Appendix A. Unitarity and phase error of the Crank–Nicolson propagator

A.1 Premises and notation

The nuclei are fixed, and the Kohn–Sham orbitals of a closed-shell system are expanded in a finite, time-independent orthonormal basis. Each occupied orbital φ_j is then a column vector, holds two electrons and obeys

iħ dφ_j/dt = H(t) φ_j.   (A1)

Three further premises are used.

(P1) The matrix H(t) is Hermitian and is the same for all orbitals. It may depend on time through an external field and through the density.

(P2) Time advances in equal steps Δt > 0, with t_n = nΔt, and the linear equations of each step are solved without rounding or iteration error.

(P3) From Section A.4 on, H is frozen at the ground-state matrix H₀, with orthonormal eigenvectors u_k and eigenvalues E_k. Every empty level a lies above every occupied level j. The Hartree and exchange-correlation potentials then do not respond, and the transition energies are the bare differences Ω = E_a − E_j.

A dagger denotes the Hermitian adjoint, and arctan takes values between −π/2 and π/2. The time step defines the energy

W = 2ħ/Δt.   (A2)

A.2 The Cayley form

Integration of (A1) over one step gives

φ(t_n + Δt) − φ(t_n) = −(i/ħ) ∫ H(t) φ(t) dt,

with the integral running from t_n to t_n + Δt. The Crank–Nicolson scheme is defined by two replacements in the integrand. The orbital is replaced by the mean of its values at the two ends, and H(t) by a Hermitian matrix H_n that represents the middle of the step. With A = H_n/W this gives

φ(t_n + Δt) − φ(t_n) = −iA [φ(t_n + Δt) + φ(t_n)].

Collecting the unknown vector on the left, we have (1 + iA) φ(t_n + Δt) = (1 − iA) φ(t_n). One step is therefore a multiplication by the Cayley form

U = (1 + iA)⁻¹ (1 − iA),   A = H_n Δt/(2ħ).   (A3)

A.3 Unitarity for any time step

The inverse in (A3) exists. Since A is Hermitian, any vector v satisfies

‖(1 ± iA)v‖² = v†(1 ∓ iA)(1 ± iA)v = ‖v‖² + ‖Av‖².

The right side is positive for v ≠ 0, so neither of the square matrices 1 ± iA has a null vector, and both are invertible.

Taking the adjoint of (A3) reverses the order of the factors and the sign of i, so U† = (1 + iA)(1 − iA)⁻¹. The matrices 1 + iA and 1 − iA commute, because their product is 1 + A² in either order. Their inverses then commute too, and

U†U = (1 + iA)(1 − iA)⁻¹(1 + iA)⁻¹(1 − iA)
    = (1 + iA)(1 + iA)⁻¹(1 − iA)⁻¹(1 − iA) = 1.   (A4)

No expansion in Δt was made, so U is exactly unitary for any step. By (P1) the same U acts on all orbitals, and each overlap is preserved: (Uφ_j)†(Uφ_k) = φ_j†φ_k. Orthonormal orbitals stay orthonormal, and the electron number is conserved. The proof used no property of H_n other than its Hermiticity. It therefore holds when H_n changes from step to step, and when H_n is built from a predicted density that is not self-consistent.

A.4 Phase of a stationary state

Now let H_n = H₀, and let u be an eigenvector with eigenvalue E. Equation (A1) multiplies u by exp(−iEΔt/ħ) in one step. The matrix (A3) multiplies it by (1 − ix)/(1 + ix), where x = E/W. In polar form 1 ± ix = √(1 + x²) exp(±i arctan x). The moduli cancel in the quotient, which leaves

U u = exp(−iθ) u,   θ = 2 arctan[EΔt/(2ħ)].   (A5)

After n steps the factor is exp(−inθ). Writing it as exp(−iE_eff t_n/ħ) defines the effective energy

E_eff(E) = ħθ/Δt = W arctan(E/W).   (A6)

At the times t_n the scheme thus reproduces the continuous evolution under a Hamiltonian with the eigenvectors of H₀ and the eigenvalues E_eff. The slope

dE_eff/dE = W²/(W² + E²)   (A7)

is positive and at most 1. The levels keep their order, and the spectrum is compressed into the interval |E_eff| < πW/2.

To expand (A6) with a controlled remainder, we use the identity

W²/(W² + y²) = 1 − y²/W² + y⁴/[W²(W² + y²)]   (A8)

and integrate it from y = 0 to y = E. Since 1/(3W²) = Δt²/(12ħ²), the result is

E_eff = E − E³Δt²/(12ħ²) + r(E).   (A9)

The remainder r is the integral of the last term of (A8), which lies between 0 and y⁴/W⁴. Hence r has the sign of E, and |r| ≤ |E|⁵Δt⁴/(80ħ⁴).

The phase error accumulated by the time t_n is (E_eff − E)t_n/ħ. It grows linearly with time, and its leading term is −E³Δt²t_n/(12ħ³). Because U is unitary and commutes with H₀, the norm and the expectation value of H₀ are constant for any initial vector. Neither quantity reveals the phase error.

A.5 Line positions in linear response

Let z be the Hermitian matrix of one Cartesian coordinate, with elements z_kj = u_k†z u_j. An impulsive field at t = 0 multiplies each occupied orbital by exp(−iκz), with κ real. To first order in κ the orbital becomes u_j − iκ Σ_k z_kj u_k. Each component then evolves by (A5), so that

φ_j(t_n) = exp(−inθ_j) u_j − iκ Σ_k z_kj exp(−inθ_k) u_k.

In the expectation value of z, the two cross terms are complex conjugates of each other. Their sum gives, to first order,

φ_j†z φ_j = z_jj − 2κ Σ_k |z_kj|² sin[n(θ_k − θ_j)].

We sum over the occupied orbitals, with two electrons in each. Terms in which both j and k are occupied cancel in pairs, because the sine is odd. The induced change in the summed electron coordinate is

δZ(t_n) = −4κ Σ_j Σ_a |z_aj|² sin(Ω_eff t_n/ħ),   (A10)

where for each pair of an occupied level j and an empty level a

Ω_eff = W [arctan(E_a/W) − arctan(E_j/W)].   (A11)

The same steps applied to the continuous evolution give (A10) with Ω in place of Ω_eff. The scheme leaves the amplitude of each sine unchanged and displaces its frequency.

A signal sampled at intervals Δt shows a line at its own energy, without aliasing, if that energy is below πħ/Δt = πW/2. The angle Ω_eff/W lies between 0 and π, and by the subtraction formula its cosine is

cos(Ω_eff/W) = (W² + E_aE_j)/√[(W² + E_a²)(W² + E_j²)].

The condition is therefore W² + E_aE_j > 0. Since E_aE_j ≥ −Ω²/4, it is met whenever W > Ω/2.

A.6 The shift and the energy zero

By (A7), Ω_eff is the integral of W²/(W² + y²) from y = E_j to y = E_a. Subtracting Ω, the integral of 1 over the same range, gives the shift

δ = Ω_eff − Ω = −∫ y²/(W² + y²) dy < 0.   (A12)

Every bare line moves to lower energy. By (A9) the term of second order in Δt is

δ₂ = −(E_a³ − E_j³) Δt²/(12ħ²).   (A13)

The difference δ − δ₂ is the integral of the last term of (A8) from E_j to E_a, so

0 < δ − δ₂ ≤ (E_a⁵ − E_j⁵) Δt⁴/(80ħ⁴).   (A14)

Together with (A12), this shows that |δ| < |δ₂| for any step.

Now move the energy zero to E_ref, replacing H₀ by H₀ − E_ref. In (A1) this multiplies all orbitals by the common factor exp(iE_ref t/ħ), which cancels in the density. In (A11) it changes the line position, because the arctangent is not linear. From here on, energies in the formulas are measured from the zero used in the propagator. With the midpoint M = (E_a + E_j)/2 we have E_a = M + Ω/2 and E_j = M − Ω/2. Then E_a³ − E_j³ = Ω(3M² + Ω²/4), and

δ₂ = −Ω(Ω² + 12M²) Δt²/(48ħ²).   (A15)

A change of zero alters M and leaves Ω fixed. The best zero follows to all orders in Δt by differentiating (A11) at fixed Ω and using E_j² − E_a² = −2MΩ:

∂Ω_eff/∂M = −2MΩW²/[(W² + E_a²)(W² + E_j²)].   (A16)

The derivative has the sign of −M. Thus Ω_eff is largest, and |δ| smallest, when the zero lies midway between the two levels. There

Ω_eff = 2W arctan[Ω/(2W)],   δ₂ = −Ω³Δt²/(48ħ²).   (A17)

If the zero lies on either level, then |M| = Ω/2, and δ₂ is four times as large.

Because |δ| < |δ₂|, equation (A15) gives a sufficient condition for the shift to stay below a tolerance η:

Δt ≤ ħ √{48η/[Ω(Ω² + 12M²)]}.   (A18)

Finally, consider two lines from one occupied level to the empty levels a and b. Their separation is E_eff(E_b) − E_eff(E_a), in which the error of the occupied level cancels. By (A7), a small separation is multiplied by W²/(W² + E_a²). Moving the zero from the empty levels to the midpoint therefore reduces the shift of the line but increases the compression of the separation.

A.7 Numerical illustration: a model of the O K-edge of H₂O

The model has one occupied level c, standing for the oxygen 1s orbital, and two empty levels a and b. Their assumed energies are E_c = −536 eV, E_a = −1 eV and E_b = 1 eV, and all results below belong to this model. The bare line c → a lies at Ω = 535 eV. We compare the original zero, for which M = -268.5 eV, with the centred zero, for which M = 0.

The table gives δ from (A11) and δ₂ from (A15) for three time steps in attoseconds (as). All three satisfy W > Ω/2, so the line is not aliased.

Δt (as)   W (eV)   δ, original (eV)   δ₂, original (eV)   δ, centred (eV)   δ₂, centred (eV)
1.0       1316     −27.0              −29.6               −7.19             −7.36
0.5       2633     −7.23              −7.40               −1.83             −1.84
0.1       13164    −0.296             −0.296              −0.0736            −0.0736

With Δt = 1.0 as and the original zero, the phase error of the core orbital grows by π every 76.6 as, while its norm remains 1. The line appears at 508.0 eV. Centring the zero moves it to 527.8 eV and divides δ₂ by 4.02. At the same step, the separation of the lines c → a and c → b, whose bare value is 2.000 eV, is 2.000 eV with the original zero and 1.920 eV with the centred zero.

For a tolerance η = 0.1 eV on the position of the line c → a, condition (A18) gives Δt ≤ 0.0581 as with the original zero and Δt ≤ 0.117 as with the centred zero.

The time step Δt is varied in the figure, which shows |δ| from (A11) and |δ₂| from (A15) on logarithmic axes for both zeros, with the bare line c → a fixed at Ω = 535 eV. At small steps the shift grows as Δt² and is about four times smaller with the centred zero, so it reaches the tolerance η at about twice the step. At large steps |δ| falls visibly below |δ₂|, which remains an upper bound.

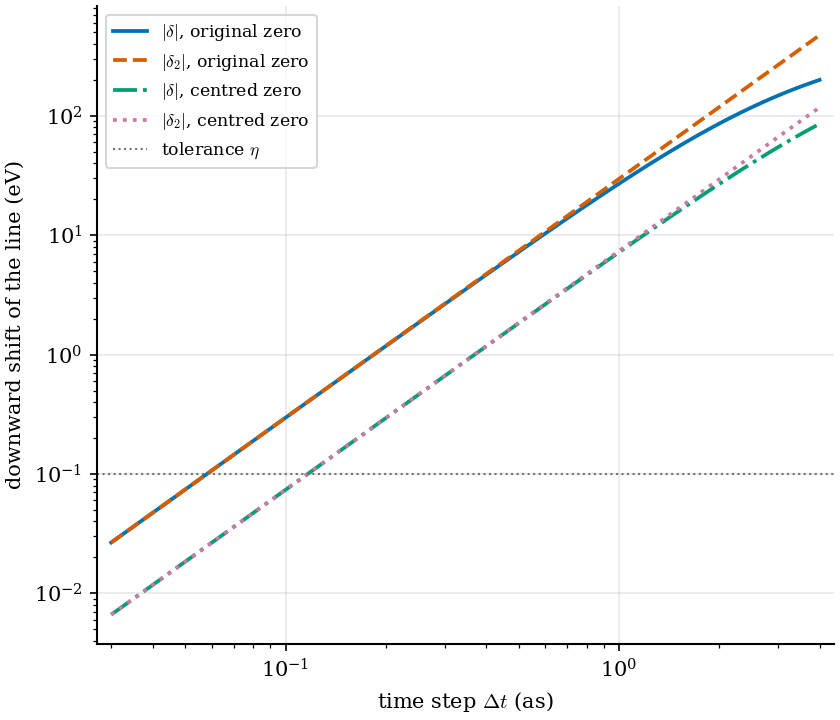

